# Rise height of a hot-tool plume against clean downflow

**Result.** A point source of convective heat $q$ stands in clean air that descends at speed $U$. Matching the mean speed of its still-air plume to $U$ gives

$$
z_m=\frac{25}{48\pi}\,\frac{B}{a^2U^3},\qquad B=\frac{g\,q}{\rho\,c_p\,T}.
$$

The prefactor $25/(48\pi)$ is 0.166. Here $a$ is the top-hat entrainment coefficient, and $\rho$, $c_p$, $T$ are the density, specific heat and absolute temperature of the ambient air.

## Premises and conventions

Height $z$ is measured upward from the point source. Speeds $w$ and $U$ are both positive: $w$ upward in the plume, $U$ downward in the room.

1. **Steady, round, turbulent plume.** At each height it has radius $b(z)$ and uniform upward speed $w(z)$ inside that radius (top-hat profile).
2. **Entrainment.** Ambient air enters through the side of the plume at the inward speed $a\,w$, with $a$ constant.
3. **Uniform ambient.** $\rho$ and $T$ do not vary with height, apart from the hydrostatic pressure gradient that gives buoyancy. At each level the plume has the ambient pressure.
4. **Small density contrast.** The plume density $\rho_p$ is replaced by $\rho$ in the volume and inertia terms and kept in the buoyancy term.
5. **Ideal gas with constant $c_p$.** The heat balance counts sensible enthalpy alone, and no heat is lost above the source.
6. **Ideal source.** It supplies heat but no volume and no momentum.
7. **Matching closure.** $b(z)$ and $w(z)$ are computed for still air. The downflow enters through the condition $w(z_m)=U$, which defines $z_m$.

Premise 7 makes $z_m$ an estimate: it is not the stagnation point of a solved counterflow.

## Step 1: from heat to buoyancy flux

Define the reduced gravity and the buoyancy flux:

$$
g'=g\,\frac{\rho-\rho_p}{\rho},\qquad B=\pi b^2 w\,g'.
$$

Entrained air is at temperature $T$ and brings no excess enthalpy. The excess enthalpy flux through every level is therefore $q$:

$$
q=\pi b^2 w\,\rho_p c_p (T_p-T).
$$

At equal pressure the ideal-gas law gives $\rho_pT_p=\rho T$, so

$$
\rho_p(T_p-T)=\rho T-\rho_pT=(\rho-\rho_p)T.
$$

Insert this into the heat balance:

$$
q=\pi b^2w\,c_pT(\rho-\rho_p)=\frac{\rho c_pT}{g}\,B
\quad\Longrightarrow\quad B=\frac{gq}{\rho c_pT}.
$$

Since $q$, $\rho$ and $T$ do not depend on $z$, neither does $B$.

## Step 2: volume and momentum balances

Take a slice of plume of thickness $dz$.

**Volume.** The side area is $2\pi b\,dz$ and the inflow speed is $aw$:

$$
\frac{d}{dz}(\pi b^2w)=2\pi b\,a\,w.
$$

**Vertical momentum.** Still ambient air brings none. The net upward force on the slice is $(\rho-\rho_p)g\,\pi b^2dz$. Division by $\rho\,dz$ gives

$$
\frac{d}{dz}(\pi b^2w^2)=\pi b^2g'.
$$

Introduce the fluxes $Q=\pi b^2w$ and $M=\pi b^2w^2$. Then

$$
w=\frac MQ,\qquad b=\frac{Q}{\sqrt{\pi M}},\qquad \pi b^2g'=\frac Bw=\frac{BQ}{M}.
$$

Since $bw=\sqrt{M/\pi}$, the two balances become

$$
\frac{dQ}{dz}=2a\sqrt{\pi}\,M^{1/2},\qquad \frac{dM}{dz}=\frac{BQ}{M}.
$$

## Step 3: integration

Divide the second equation by the first to remove $z$:

$$
\frac{dM}{dQ}=\frac{BQ}{2a\sqrt\pi\,M^{3/2}}
\quad\Longrightarrow\quad
M^{3/2}\,dM=\frac{B}{2a\sqrt\pi}\,Q\,dQ.
$$

Integrate from the source, where $Q=M=0$:

$$
\frac25M^{5/2}=\frac{BQ^2}{4a\sqrt\pi}
\quad\Longrightarrow\quad
M^{1/2}=\kappa\,Q^{2/5},\qquad \kappa^5=\frac{5B}{8a\sqrt\pi}.
$$

Insert this into the volume balance and separate, with $Q>0$ above the source:

$$
Q^{-2/5}\,dQ=2a\sqrt\pi\,\kappa\,dz
\quad\Longrightarrow\quad
Q^{3/5}=\frac65\,a\sqrt\pi\,\kappa\,z.
$$

**Radius.**

$$
b=\frac{Q}{\sqrt\pi\,M^{1/2}}=\frac{Q^{3/5}}{\sqrt\pi\,\kappa}=\frac65\,a z.
$$

The plume is a cone with its apex at the source.

**Speed.** From $w=M/Q=\kappa^2Q^{-1/5}$,

$$
w^3=\frac{\kappa^6}{Q^{3/5}}=\frac{5\kappa^5}{6a\sqrt\pi\,z}
=\frac{5}{6a\sqrt\pi\,z}\cdot\frac{5B}{8a\sqrt\pi}
=\frac{25B}{48\pi a^2z}.
$$

Hence $w\propto z^{-1/3}$: the plume slows as it rises, although its momentum flux grows.

## Step 4: matching to the downflow

The speed $w(z)$ falls steadily from arbitrarily large values near the source towards zero far above it. It therefore equals any given $U>0$ at one height. Setting $w^3=U^3$ gives

$$
\boxed{z_m=\frac{25}{48\pi}\frac{B}{a^2U^3}}
$$

Below $z_m$ the still-air plume is faster than the downflow; above $z_m$ it is slower.

**Dimensions.** $B$ has dimensions length$^4$ time$^{-3}$. For a height built from $B^mU^n$, length requires $4m+n=1$ and time requires $3m+n=0$. Thus $m=1$ and $n=-3$. Any height fixed by $B$, $U$ and a dimensionless $a$ alone has the form $f(a)\,B/U^3$. The matching closure supplies $f(a)=25/(48\pi a^2)$.

**Scaling.** At fixed air properties, doubling $q$ doubles $z_m$. Doubling $U$ divides $z_m$ by 8. Doubling $a$ divides it by 4.

**Design form.** For a prescribed matching height $H$, the required downflow is

$$
U=\left(\frac{25B}{48\pi a^2H}\right)^{1/3}.
$$

## Step 5: state at the matching height

The radius there is

$$
b_m=\frac65\,a z_m=\frac{5B}{8\pi aU^3}.
$$

The reduced gravity follows from $B=\pi b_m^2U g'_m$:

$$
g'_m=\frac{B}{\pi b_m^2U}=\frac{64\pi a^2U^5}{25B}.
$$

Let $\delta=g'/g=(\rho-\rho_p)/\rho$ be the relative density deficit. Since $b^2w\propto z^{5/3}$ and $B$ is constant,

$$
\delta(z)=\delta_m\left(\frac{z_m}{z}\right)^{5/3}.
$$

The formula reaches $\delta=1$, or zero plume density, at

$$
z_1=z_m\,\delta_m^{3/5}.
$$

At and below $z_1$ the ideal point-source solution cannot describe real air. Its apex then serves as a virtual origin for the plume above.

From $\rho_pT_p=\rho T$ and $\rho_p=\rho(1-\delta)$, the temperature excess is

$$
T_p-T=\frac{\delta}{1-\delta}\,T.
$$

## Step 6: which speed, which coefficient

Let a Gaussian plume have the same fluxes $Q$ and $M$, with

$$
w_G(r)=w_c e^{-r^2/s^2},\qquad g'_G(r)=g'_c e^{-r^2/s^2}.
$$

Integration over the cross-section gives

$$
Q=\pi s^2w_c,\qquad M=\tfrac12\pi s^2w_c^2,\qquad B=\tfrac12\pi s^2w_cg'_c.
$$

Hence the top-hat speed is $w=M/Q=w_c/2$, and the top-hat radius is $b=\sqrt2\,s$. The buoyancy force per unit height and density is $\pi s^2g'_c=2B/w_c=B/w$, as before. The balances in $Q$ and $M$ therefore keep their form.

**Coefficient.** A Gaussian coefficient $a_G$ is defined by $dQ/dz=2\pi s\,a_Gw_c$. Equating this to $2\pi b\,a\,w=\sqrt2\,\pi s\,a\,w_c$ gives

$$
a=\sqrt2\,a_G.
$$

Putting $a_G$ in place of $a$ in the boxed result would double $z_m$.

**Speed.** Matching the centreline speed instead of the mean requires $2w=U$, or $8w^3=U^3$. The height becomes

$$
z_c=8z_m.
$$

The choice of matched speed thus changes the prefactor by 8 and leaves the scaling with $B$, $a$ and $U$ intact.

## Numerical illustration: motor below a filter ceiling

A motor releases 100 W of heat below a downflow of 0.45 m/s. All of the heat is assumed to be convective, and the motor is modelled as a point source. The model air has an assumed temperature of 295 K, an assumed density of 1.2 kg/m³ and an assumed specific heat of 1000 J/(kg K). The assumed top-hat entrainment coefficient is 0.12, and $g$ is 9.81 m/s².

**Buoyancy flux.** $B=gq/(\rho c_pT)$ gives 0.00277 m⁴/s³.

**Matching height.** $z_m=25B/(48\pi a^2U^3)$ gives **0.350 m** above the virtual origin.

Downflow speed $U$ is varied in the plot of the matching height $z_m$ for three convective heats $q$, with the properties of the model air, $g$ and the entrainment coefficient of 0.12 held fixed. Each curve falls steeply as $U$ rises, and at any one speed $z_m$ grows in proportion to $q$. The vertical line marks the downflow of 0.45 m/s used here.

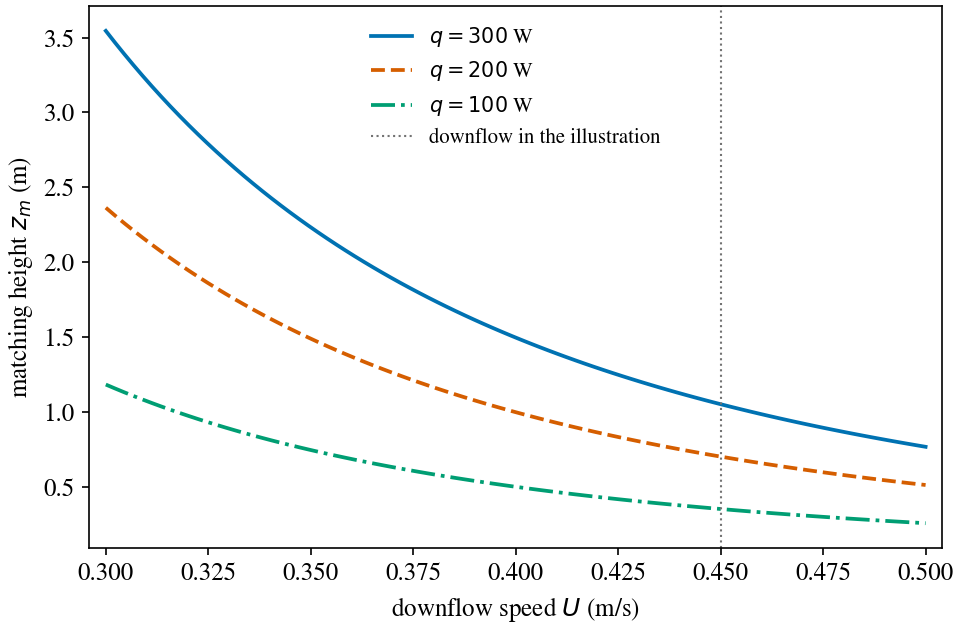

**State there.**

| Quantity | Value |
|---|---|
| Plume radius $b_m$ | 5.04 cm |
| Relative density deficit $\delta_m$ | 0.0786 |
| Temperature excess $T_p-T$ | 25.2 K |
| Height $z_1$ where the formula gives zero density | 7.61 cm |
| Height $z_c$ from centreline matching | 2.80 m |

The density deficit at $z_m$ is below one tenth, and $z_1$ lies below $z_m$. If a fraction $\chi$ of the motor heat is convective, $z_m$ is multiplied by $\chi$. These heights are results of the stated model and its matching closure.